\section{How the CI dimension responds when a donor chain is changed}

\subsection{The question}

A model semiconductor holds a linear chain of ten shallow donors. Each donor is assumed to contribute one orbital and one electron. The ten orbitals are taken as orthonormal, and the chain has five electrons of spin $\alpha$ and five of spin $\beta$. A linear H$_{10}$ chain in a minimal basis has the same numbers of orbitals and electrons, so the counts below are also its counts.

One condition is now changed at a time:
\begin{enumerate}
\item[A.] Four donors are added, each with its orbital and its electron.
\item[B.] One electron is removed from the chain, or one is added.
\item[C.] One spin is flipped, which takes $M_s$ from 0 to 1.
\item[D.] Each donor gets a second orbital, at the same number of electrons.
\item[E.] The highest excitation level of a truncated CI is raised from 2 to 4.
\end{enumerate}
Does the number of determinants rise or fall, and by what factor? The question is put for full CI and for CI with single and double excitations (CISD).

\subsection{The counting rule}

Let $K$ be the number of spatial orbitals, and let $N_\alpha$ and $N_\beta$ be the numbers of electrons of each spin, with $M_s=(N_\alpha-N_\beta)/2$. Determinants are counted at fixed $N_\alpha$ and $N_\beta$, without use of spatial symmetry and without spin adaptation. A determinant is fixed by the choice of $N_\alpha$ orbitals for the $\alpha$ electrons and, independently, of $N_\beta$ orbitals for the $\beta$ electrons. The full CI dimension is therefore
\begin{equation}
D=\binom{K}{N_\alpha}\binom{K}{N_\beta}.
\label{eq:full}
\end{equation}

For truncated CI, one determinant is chosen as the reference. For spin $\sigma$ it has $o_\sigma=N_\sigma$ occupied and $v_\sigma=K-N_\sigma$ empty orbitals. To promote $m$ electrons of this spin, one chooses $m$ occupied orbitals to vacate and $m$ empty ones to fill:
\begin{equation}
a^\sigma_m=\binom{o_\sigma}{m}\binom{v_\sigma}{m}.
\label{eq:am}
\end{equation}
An $n$-fold excitation promotes $m$ electrons of spin $\alpha$ and $n-m$ of spin $\beta$. The $n$-fold block and the space truncated at level $r$ thus have the dimensions
\begin{equation}
S_n=\sum_{m=0}^{n}a^\alpha_m\,a^\beta_{n-m},\qquad D_r=\sum_{n=0}^{r}S_n .
\label{eq:block}
\end{equation}
For CISD this gives
\begin{equation}
D_2=1+a^\alpha_1+a^\beta_1+a^\alpha_2+a^\beta_2+a^\alpha_1a^\beta_1 .
\label{eq:cisd}
\end{equation}

The blocks add up to the full space. Since $\binom{o}{m}=\binom{o}{o-m}$, Vandermonde's identity gives
\begin{equation}
\sum_m\binom{o_\sigma}{o_\sigma-m}\binom{v_\sigma}{m}=\binom{o_\sigma+v_\sigma}{o_\sigma}=\binom{K}{N_\sigma}.
\label{eq:vdm}
\end{equation}
The sum of $S_n$ over all $n$ is the product of the two sums over spin, which is $D$.

\subsection{Two laws of growth}

\paragraph{Full CI at half filling.} Let $K$ be even and $N_\alpha=N_\beta=K/2$. Stirling's formula $n!\sim\sqrt{2\pi n}\,(n/e)^n$ gives
\begin{equation}
\binom{K}{K/2}\sim 2^K\sqrt{\frac{2}{\pi K}},\qquad
D\sim\frac{2}{\pi K}\,4^K ,
\label{eq:asym}
\end{equation}
where $\sim$ means that the ratio of the two sides tends to 1 as $K\to\infty$.

\paragraph{A block of fixed level.} Write $x_\sigma=o_\sigma v_\sigma$. From $\binom{o}{m}\le o^m/m!$ it follows that $a^\sigma_m\le x_\sigma^m/(m!)^2$, and the ratio of the two sides tends to 1 when $o_\sigma$ and $v_\sigma$ grow at fixed $m$. For $x_\alpha=x_\beta=x$ the block then obeys
\begin{equation}
S_n\sim\frac{x^n}{(n!)^2}\sum_{m=0}^{n}\binom{n}{m}^2=\frac{1}{(n!)^2}\binom{2n}{n}\,o^nv^n ,
\label{eq:poly}
\end{equation}
and the right-hand side is an upper bound to $S_n$. For doubles with unequal spins the same step gives
\begin{equation}
S_2\approx\tfrac14x_\alpha^2+x_\alpha x_\beta+\tfrac14x_\beta^2 .
\label{eq:doubles}
\end{equation}
The singles grow with a lower power of $x$, so $D_2$ follows the doubles in this limit. At half filling $x=K^2/4$, and $D_2$ grows as $K^4$ while $D$ grows exponentially.

The two laws of growth at half filling are plotted against $K$ on a logarithmic vertical axis, together with the dimensions counted for even $K$ from Eqs.~\eqref{eq:full} and \eqref{eq:cisd} at $N_\alpha=N_\beta=K/2$. The curve for CISD is the doubles term $\tfrac32x^2$ with $x=K^2/4$. Full CI climbs almost along a straight line while CISD flattens, so the gap between them widens with every added pair of orbitals, and the counted values approach their laws as $K$ grows.

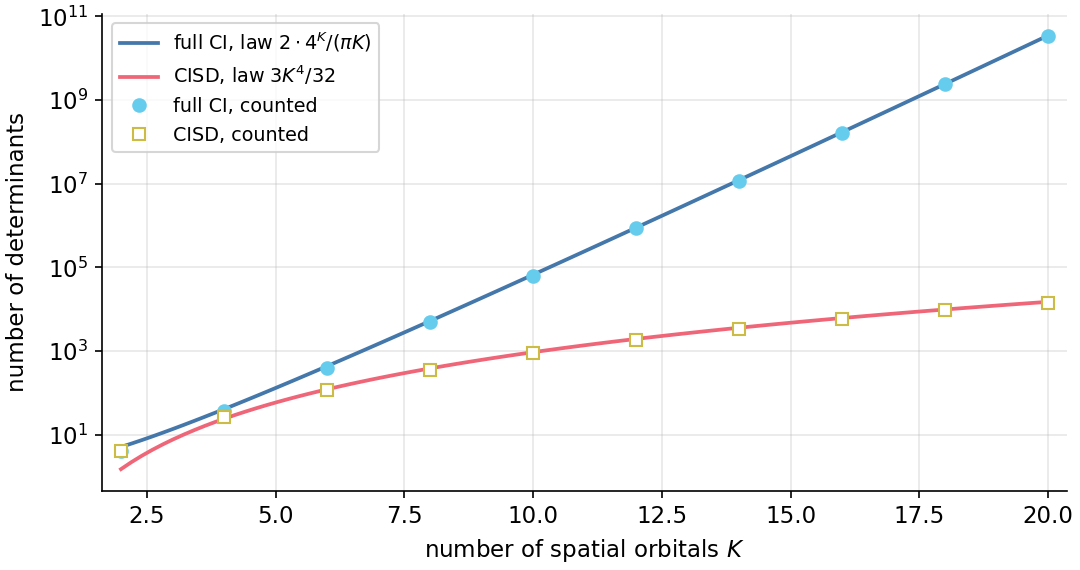

\subsection{Prediction by reasoning}

\paragraph{A. Four more donors.} Both dimensions rise. The chain stays half filled, so Eq.~\eqref{eq:asym} applies and predicts for full CI the factor
\begin{equation}
4^4\times\frac{10}{14}=182.9.
\label{eq:predA}
\end{equation}
This estimate is too low. Two more orbitals at half filling multiply $D$ by
\begin{equation}
\left[\frac{4(K+1)}{K+2}\right]^2>\frac{16K}{K+2},
\label{eq:step}
\end{equation}
because $(K+1)^2>K(K+2)$, and the right-hand side is the factor that Eq.~\eqref{eq:asym} gives. For CISD the $K^4$ law predicts $(14/10)^4=3.84$.

\paragraph{B. One electron less or more.} Both dimensions fall, whichever sign the added charge has. At fixed $K=10$ the binomial coefficient is largest at five electrons, and a step to either side lowers it. Removal of a $\beta$ electron multiplies $D$ by
\begin{equation}
\frac{N_\beta}{K-N_\beta+1}=\frac56 ,
\label{eq:ion}
\end{equation}
and addition multiplies it by $(K-N_\beta)/(N_\beta+1)$, which is also $5/6$.

For CISD the reference is the new determinant with four or six $\beta$ electrons. In both cases $x_\beta$ falls from $5\times5=25$ to $4\times6=24$. At $x_\alpha=x_\beta$, Eq.~\eqref{eq:doubles} gives $\partial\ln S_2/\partial\ln x_\beta=1$, so to first order $D_2$ changes by the factor $24/25=0.960$.

\paragraph{C. One flipped spin.} Both dimensions fall. The flip removes a $\beta$ electron and adds an $\alpha$ electron. Each step costs full CI a factor $5/6$, together $(5/6)^2=0.694$. For CISD, $x_\alpha$ and $x_\beta$ both become 24, and Eq.~\eqref{eq:doubles} gives $(24/25)^2=0.922$.

\paragraph{D. A second orbital on each donor.} Both dimensions rise. The chain is no longer half filled, so the $4^K$ law loses its premise and Eq.~\eqref{eq:full} has to be used directly. With $K$ going from 10 to 20 at five electrons per spin, the factor for full CI is
\begin{equation}
\prod_{j=0}^{4}\left(\frac{20-j}{10-j}\right)^2 .
\label{eq:prodD}
\end{equation}
The logarithm of $(20-j)/(10-j)$ is a convex function of $j$, so its mean over $j=0,\dots,4$ is at least its value at the centre, $j=2$. The factor is therefore at least $(18/8)^{10}=3325$. For CISD, $v$ rises from 5 to 15 at fixed $o$. This triples $x$, and the doubles predict a factor of $3^2=9$.

\paragraph{E. A higher truncation level.} The truncated space grows, because every added block has a positive dimension. The full space does not depend on $r$ and stays as it is. For $o=v=5$ Eq.~\eqref{eq:am} gives $a_m=a_{5-m}$, hence $S_n=S_{10-n}$. The levels 0 to 4 mirror the levels 10 to 6, so that
\begin{equation}
D_4=\tfrac12\,(D-S_5)<\tfrac12 D .
\label{eq:half}
\end{equation}
The growth factor $D_4/D_2$ is thus below $D/(2D_2)$.

\subsection{Calculation}

\paragraph{The unchanged chain.} Equation~\eqref{eq:full} gives $D=\binom{10}{5}^2=63504$. With $a_1=25$ and $a_2=\binom52^2=100$, Eq.~\eqref{eq:cisd} gives $D_2=876$. CISD thus holds $1.38$ per cent of the full space.

\paragraph{A.} The full dimension grows by $\binom{14}{7}^2/\binom{10}{5}^2=185.5$. The CISD dimension becomes $3382$, a factor of $3.86$. The share of CISD in the full space falls to $0.029$ per cent.

\paragraph{B.} The full dimension becomes $\binom{10}{5}\binom{10}{4}=52920$, a factor of $0.833$. For CISD, $a^\beta_1=24$ and $a^\beta_2=\binom42\binom62=90$ give $D_2=840$, a factor of $0.959$. An added $\beta$ electron exchanges $o_\beta$ and $v_\beta$, which leaves Eq.~\eqref{eq:am} and both results unchanged.

\paragraph{C.} The full dimension becomes $\binom{10}{6}\binom{10}{4}=44100$, a factor of $0.694$. The CISD dimension becomes $805$, a factor of $0.919$.

The drop in the full dimension has a meaning of its own. The space of all ten-electron determinants is closed under the total spin operators, so it splits into spin multiplets. A multiplet with $S\ge1$ has one state at $M_s=0$ and one at $M_s=1$, while a singlet has its single state at $M_s=0$. The difference, $19404$, is therefore the number of linearly independent singlets.

\paragraph{D.} The product in Eq.~\eqref{eq:prodD} is $3785$, above the bound found by reasoning. For CISD, $a_1=75$ and $a_2=\binom52\binom{15}{2}$ give $D_2=7876$, a factor of $8.99$.

\paragraph{E.} The blocks of the unchanged chain follow from Eq.~\eqref{eq:block}:

\begin{center}
\begin{tabular}{lrrrrrr}
\hline
$n$ & 0 & 1 & 2 & 3 & 4 & 5\\
\hline
$S_n$ & 1 & 50 & 825 & 5200 & 15050 & 21252\\
\hline
\end{tabular}
\end{center}

Their sum up to $n=4$ is $D_4=21126$, which is $24.1$ times $D_2$. The bound from Eq.~\eqref{eq:half} is $36.2$. The power law of Eq.~\eqref{eq:poly} would put the fourfold block too high by a factor of $3.15$, against $1.14$ for the doubles: with five occupied and five empty orbitals per spin, $n=4$ does not meet the premise that $o$ and $v$ are large compared with $n$.

\subsection{Prediction and count side by side}

Each entry is the new dimension divided by the old one. In row E the truncated space is $D_4$ after the change and $D_2$ before it.

\begin{center}
\begin{tabular}{lrrrr}
\hline
 & \multicolumn{2}{c}{Full CI} & \multicolumn{2}{c}{Truncated CI}\\
Change & predicted & counted & predicted & counted\\
\hline
A. four more donors & 182.9 & 185.5 & 3.84 & 3.86\\
B. one electron less or more & 0.833 & 0.833 & 0.960 & 0.959\\
C. one spin flipped & 0.694 & 0.694 & 0.922 & 0.919\\
D. second orbital per donor & $\ge$ 3325 & 3785 & 9 & 8.99\\
E. level 2 raised to 4 & 1 & 1 & $<$ 36.2 & 24.1\\
\hline
\end{tabular}
\end{center}

In rows A to D the CISD predictions agree with the counts to within one per cent, and the full CI prediction in row A to within two per cent.

\subsection{Answer}

More donors, more orbitals per donor and a higher truncation level enlarge the space. A charge of either sign and a flipped spin shrink it, because they move the binomial coefficients away from their maximum at half filling. In changes A to D, full CI responds more strongly than CISD in the same direction. CISD depends on the chain through products of at most two occupied and two empty orbitals, whereas the full dimension takes in every excitation level up to the tenth.